Dear colleague,

A cobalt adatom on Cu(100), reduced to one correlated level, forms its Kondo state through two virtual charge states: the empty level and the doubly occupied one. The two routes add in the exchange coupling, which stands in the denominator of an exponent. The non-crossing approximation (NCA) lets each route build up its logarithms alone, and at the symmetric point this doubles the exponent. Below I derive both statements and then work out what the first crossing diagram mends.

## 1. Model and conventions

The level has $N$ degenerate flavours $m$ and hybridises with a flat band:

$$H=\sum_{km}\varepsilon_k c^\dagger_{km}c_{km}+\epsilon_f\sum_m n_m+U\sum_{m<m'}n_mn_{m'}+V\sum_{km}\left(f^\dagger_m c_{km}+c^\dagger_{km}f_m\right).$$

The premises are:

- The temperature is zero, energies are measured from the Fermi level, and $V$ is real.
- The band covers $|\varepsilon_k|\le D$ with density of states $\rho$ per flavour, and $\Delta=\pi\rho V^2$.
- The level holds one electron: $\epsilon_f<0<\epsilon_f+U$, with $D\ll|\epsilon_f|$ and $D\ll\epsilon_f+U$.
- The couplings $g_0$ and $g_2$ of the two routes are small:

$$g_0=\frac{\rho V^2}{|\epsilon_f|}=\frac{\Delta}{\pi|\epsilon_f|},\qquad g_2=\frac{\rho V^2}{\epsilon_f+U}=\frac{\Delta}{\pi(\epsilon_f+U)} .$$

I write $L=\ln(D/w)$ for an energy $w\ll D$. "Leading logarithmic order" means $g_0,g_2\to0$ with $g_0L$ and $g_2L$ held fixed. The Kondo scale is defined by $k_BT_K=De^{-L^*}$, where $L^*$ is the value of $L$ at which the coupling diverges in this order.

## 2. The exchange coupling

Take second-order perturbation theory in $V$ for conduction electrons near the Fermi level. Through the empty state, the energy denominator is $\epsilon_f-0=-|\epsilon_f|$:

$$-\frac{V^2}{|\epsilon_f|}\sum f^\dagger_m c_{km}\,c^\dagger_{k'm'}f_{m'}
=\frac{V^2}{|\epsilon_f|}\sum f^\dagger_mf_{m'}\,c^\dagger_{k'm'}c_{km}+\text{const}.$$

The sign changes because $c_{km}$ and $c^\dagger_{k'm'}$ have been exchanged. Through the doubly occupied state, the denominator is $\epsilon_f-(2\epsilon_f+U)=-(\epsilon_f+U)$. With $f_{m'}f_m^\dagger=\delta_{mm'}-f_m^\dagger f_{m'}$,

$$-\frac{V^2}{\epsilon_f+U}\sum c^\dagger_{k'm'}f_{m'}\,f^\dagger_mc_{km}
=\frac{V^2}{\epsilon_f+U}\sum\left(f^\dagger_mf_{m'}-\delta_{mm'}\right)c^\dagger_{k'm'}c_{km}.$$

Both routes give the same exchange operator with the same sign, so

$$H_{\rm eff}=\sum\left(J\,S_{mm'}+K\delta_{mm'}\right)c^\dagger_{k'm'}c_{km},\qquad S_{mm'}=f^\dagger_mf_{m'},$$

$$J=V^2\left[\frac1{|\epsilon_f|}+\frac1{\epsilon_f+U}\right]=\frac{V^2U}{|\epsilon_f|(\epsilon_f+U)},\qquad \rho J=g_0+g_2 .$$

The term $K=-V^2/(\epsilon_f+U)$ is potential scattering.

## 3. The Kondo exponent

Now remove the band states in shells of width $|dD|$ at $\pm D$, to second order in $H_{\rm eff}$. Let $W_{ba}=JS_{ab}+K\delta_{ab}$ multiply $c_b^\dagger c_a$. For scattering from $a$ to $c$ there are two processes:

- The electron passes through an empty shell state $b$. This gives $-W_{cb}W_{ba}/D$.
- A filled shell electron $b$ first goes to $c$, and $a$ then fills the hole. The impurity operators act in the opposite order, and exchanging the fermions reverses the sign. This gives $+W_{ba}W_{cb}/D$.

Together,

$$dW_{ca}=\frac{\rho|dD|}{D}\sum_b\left(W_{ba}W_{cb}-W_{cb}W_{ba}\right)
=\frac{\rho J^2|dD|}{D}\left(N S_{ac}-\delta_{ac}\right).$$

The constant $K$ commutes with everything and drops out. The last step uses two relations for a singly occupied level: $\sum_bS_{ab}S_{bc}=NS_{ac}$ and $\sum_bS_{bc}S_{ab}=\delta_{ac}$. With $j=\rho J$ and $L$ the logarithm of the band reduction,

$$\frac{dj}{dL}=Nj^2,\qquad j(L)=\frac{j(0)}{1-Nj(0)L},\qquad L^*=\frac1{N\rho J}.$$

Inserting $J$ and $\rho V^2=\Delta/\pi$ gives

$$\boxed{\ \ln\frac{k_BT_K}{D}=-\frac{\pi|\epsilon_f|(\epsilon_f+U)}{N\Delta U}\ }$$

For $N=2$ and $\epsilon_f=-U/2$ the right-hand side is $-\pi U/(8\Delta)$.

## 4. What the NCA sums

From here on $N=2$. Let $G_0,G_1,G_2$ be the propagators of the empty, singly and doubly occupied level above a filled Fermi sea. Their bare energies are $0$, $\epsilon_f$ and $2\epsilon_f+U$. An electron at height $x$ or a hole at depth $x$ adds $x$ to the energy. Join each event that creates such an excitation to the event that removes it by a line. The NCA keeps the self-energies in which these lines do not cross:

$$\Sigma_0(\omega)=\Sigma_2(\omega)=2\rho V^2\int_0^D dx\,G_1(\omega-x),$$

$$\Sigma_1(\omega)=\rho V^2\int_0^D dx\,\left[G_0(\omega-x)+G_2(\omega-x)\right].$$

The factor 2 counts the spins that can enter the empty level or leave the full one.

Define $X_a=-\rho V^2G_a$ for $a=0,2$. Differentiating the second line gives

$$-\frac{d\Sigma_1}{d\omega}=\left[X_0+X_2\right](\omega)-\left[X_0+X_2\right](\omega-D).$$

This is one power of the coupling times a function of $gL$, so it vanishes at leading logarithmic order. What remains of $\Sigma_1$ is a shift of the singly occupied level, which I absorb in $\epsilon_f$. Hence $G_1(\omega-x)=-1/(w+x)$ with $w=\epsilon_f-\omega>0$, and

$$\Sigma_0=-2\rho V^2\ln\frac{D+w}{w}\simeq-2\rho V^2L .$$

Since $w\ll|\epsilon_f|$, the inverse propagator is $G_0^{-1}=-|\epsilon_f|+2\rho V^2L$. The same steps apply to $G_2$, so

$$\frac1{X_0}=\frac1{g_0}-2L,\qquad \frac1{X_2}=\frac1{g_2}-2L .$$

The two routes have decoupled. They diverge at $L=\pi|\epsilon_f|/(2\Delta)$ and at $L=\pi(\epsilon_f+U)/(2\Delta)$. At the symmetric point the two values coincide:

$$\ln\frac{k_BT_{\rm NCA}}{D}=-\frac{\pi U}{4\Delta},$$

which is twice the exponent of section 3.

## 5. The missing cross term

Expand the exchange amplitude to its first logarithm. The NCA gives

$$X_0+X_2=g_0+g_2+2(g_0^2+g_2^2)L+\dots,$$

while the scaling equation requires $2(g_0+g_2)^2L$. The term $4g_0g_2L$ is missing.

The first crossing diagram supplies it. Let the empty level absorb an external spin-down electron. Besides the direct step, there is a detour:

1. A spin-up electron from depth $x$ enters the level.
2. The external electron makes the level doubly occupied.
3. The spin-up electron returns to its hole.

Pairs $f^\dagger_\sigma c_\sigma$ of opposite spin commute, so the detour has the sign of the direct step. Its relative weight is

$$\rho V^2\int_0^D dx\,\frac{-1}{w+x}\cdot\frac{-1}{\epsilon_f+U}\simeq g_2L .$$

Each vertex between the empty and the singly occupied level therefore acquires a factor $1+g_2L$. By the mirrored sequence, in which a spin first leaves the level, each vertex to the doubly occupied level acquires $1+g_0L$. An exchange process contains two vertices:

$$g_0(1+2g_0L)(1+g_2L)^2+g_2(1+2g_2L)(1+g_0L)^2=g_0+g_2+2(g_0+g_2)^2L+\dots$$

The first logarithm is now right. Applying this step afresh in every energy shell, with the running couplings, is the scaling equation of section 3, and it yields $\pi U/(8\Delta)$.

## 6. One crossing, solved self-consistently

A different scheme adds the one-crossing diagram to the self-energies, dresses the propagators, and leaves the vertices inside that diagram bare. Its exponent can be found in closed form at the symmetric point, where $g_0=g_2=g=2\Delta/(\pi U)$ and $X_0=X_2=X$.

The crossing part of $\Sigma_0$ is

$$2\rho^2V^4\int_0^D\!\!\int_0^D dx\,dx'\,G_1(\omega-x)\,G_2(\omega-x-x')\,G_1(\omega-x'),$$

where the 2 counts which spin enters first. The crossing part of $\Sigma_1$ contains one $G_1$ between a $G_0$ and a $G_2$. Its $\omega$-derivative begins at order $g^2L=g\,(gL)$ and again drops out.

Put $l=\ln(D/x)$ and $l'=\ln(D/x')$. The logarithm in $G_2$ is cut off at $x+x'$, which lies between the larger of $x,x'$ and twice that value. At leading order $G_2$ is therefore taken at $\min(l,l')$, and

$$\frac1{X(L)}=\frac1g-2L-2\int_0^L\!\!\int_0^L dl\,dl'\,X(\min(l,l')).$$

Let $Y=g/X$ and $s=gL$. Differentiating twice gives

$$Y''=-\frac4Y,\qquad Y(0)=1,\quad Y'(0)=-2 .$$

Multiplying by $2Y'$ and integrating gives $Y'^2=4-8\ln Y$. The coupling diverges where $Y=0$. With $Y=e^{-u}$,

$$s_c=\int_0^\infty\frac{e^{-u}\,du}{2\sqrt{1+2u}}=\sqrt{\frac{\pi e}{8}}\;\mathrm{erfc}\frac1{\sqrt2},$$

which is 0.3278. In the same variable the NCA diverges at $s=1/2$ and the scaling equation at $s=1/4$. One self-consistent crossing thus removes part of the error in the exponent, and the rest requires crossings inside the vertices.

## 7. Numbers for the adatom model

Represent the Co adatom on Cu(100) by one symmetric level with $N=2$. I assume $U$ = 3 eV, $\Delta$ = 0.2 eV and a band cutoff $D$ = 0.15 eV. Then $|\epsilon_f|=\epsilon_f+U$ = 1.50 eV, $D/|\epsilon_f|$ = 0.10 and $g$ = 0.0424.

| Treatment | $L^*$ | $T=De^{-L^*}/k_B$ in K |
|---|---|---|
| Scaling with the full exchange | 5.89 | 4.81 |
| Self-consistent one-crossing | 7.72 | 0.769 |
| NCA | 11.8 | 0.0133 |

In this model the NCA places the Kondo temperature too low by a factor of 362. The self-consistent one-crossing scheme reduces that factor to 6.26. If you fit a Kondo temperature with the leading-logarithmic NCA formula at this $U$ and $D$, you will need a $\Delta$ twice as large as the full exchange requires, because the two exponents differ by a factor of 2.

How large a $\Delta$ does each treatment need to give the same Kondo temperature? The plot shows $T$ against $\Delta$ for the symmetric level, with $U$ = 3 eV and $D$ = 0.15 eV held fixed. The curves cross the horizontal line at 4.81 K one after another: scaling at $\Delta$ = 0.2 eV, the one-crossing scheme at 0.262 eV and the NCA at 0.400 eV.

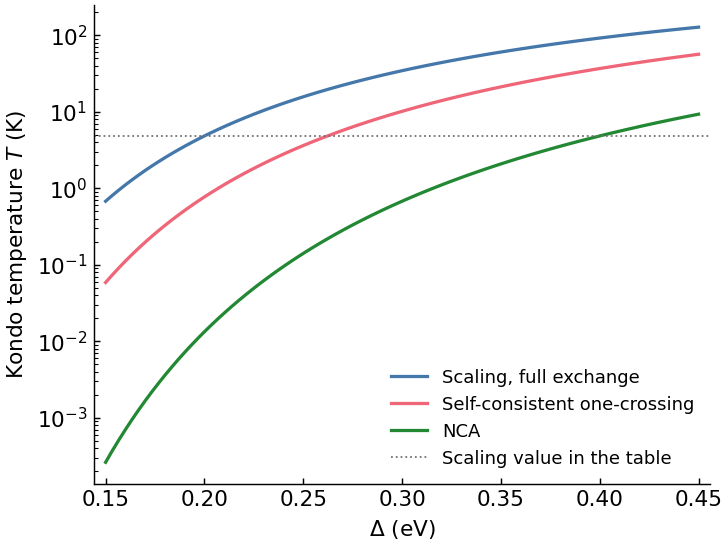

